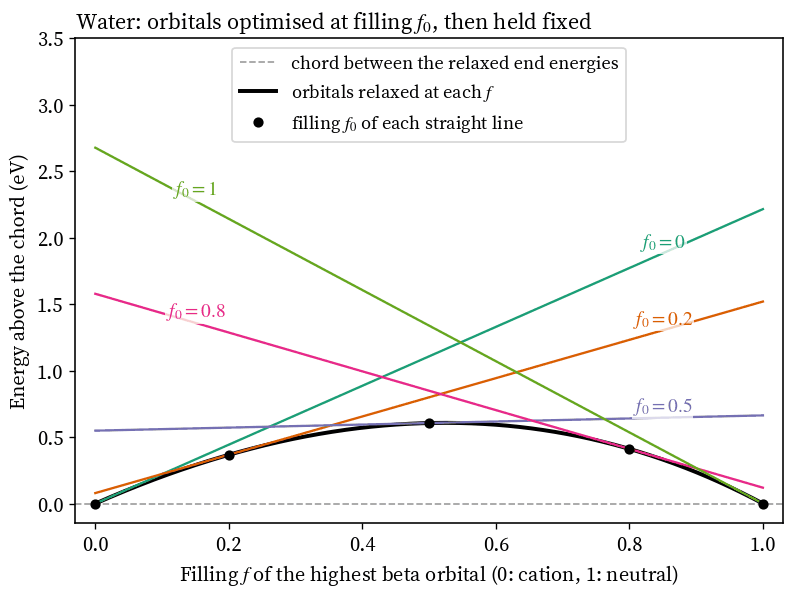

You need one common set of orbitals for a water molecule and its cation, both at the same fixed geometry. The candidates come from Hartree–Fock calculations in a small basis, in which the highest beta (spin-down) orbital holds a fraction $f_0$ of an electron. Each set is then frozen and used for both species, giving one coloured line. The line's left end shows how far the cation lies above its own fully relaxed Hartree–Fock energy, and its right end shows the same for the neutral molecule.

In your application, an excess energy in the cation does four times as much harm as the same excess in the neutral molecule. You therefore want the smallest value of

$$C = 4\,\Delta_{\text{cation}} + \Delta_{\text{neutral}}.$$

Which filling do you choose?

**A.** $f_0=0$  
**B.** $f_0=0.2$  
**C.** $f_0=0.5$  
**D.** $f_0=0.8$

**Answer: B.**

The figure can do the weighting for you. With frozen orbitals the energy is linear in $f$, so the height of a line at filling $f$ is $(1-f)\,\Delta_{\text{cation}} + f\,\Delta_{\text{neutral}}$. At $f=0.2$ the weights are 0.8 and 0.2, exactly your four to one, and the height is $C/5$. Go straight up from 0.2 on the horizontal axis: the first coloured line you meet is the one to choose. It touches the black curve there, because those orbitals were optimised for precisely this weighted sum.

The same reading works for any preference. If the cation has weight $w_c$ and the neutral molecule $w_n$, choose $f_0=w_n/(w_c+w_n)$.

**Why not the others?**

- **A** makes the cation perfect, but perfection is poor value here. Compare the teal and orange lines at both ends. Going from teal to orange costs the cation less than 0.1 eV, which counts as less than 0.4 eV after weighting, and it saves the neutral molecule about 0.7 eV. The reason is general: around the cation's own optimum, a small change of the orbitals raises its energy only to second order, while the neutral molecule can gain to first order.

- **C** is the choice for equal weights. Its line is nearly level, so the two species share the burden almost evenly. But four times its left-end value already comes to about 2.2 eV, as much as the entire cost of A, and the neutral molecule's share is still to be added.

- **D** applies the weights the wrong way round. It is the best set when the neutral molecule matters four times as much. Here the cation's excess of about 1.6 eV would alone contribute some 6.4 eV to $C$.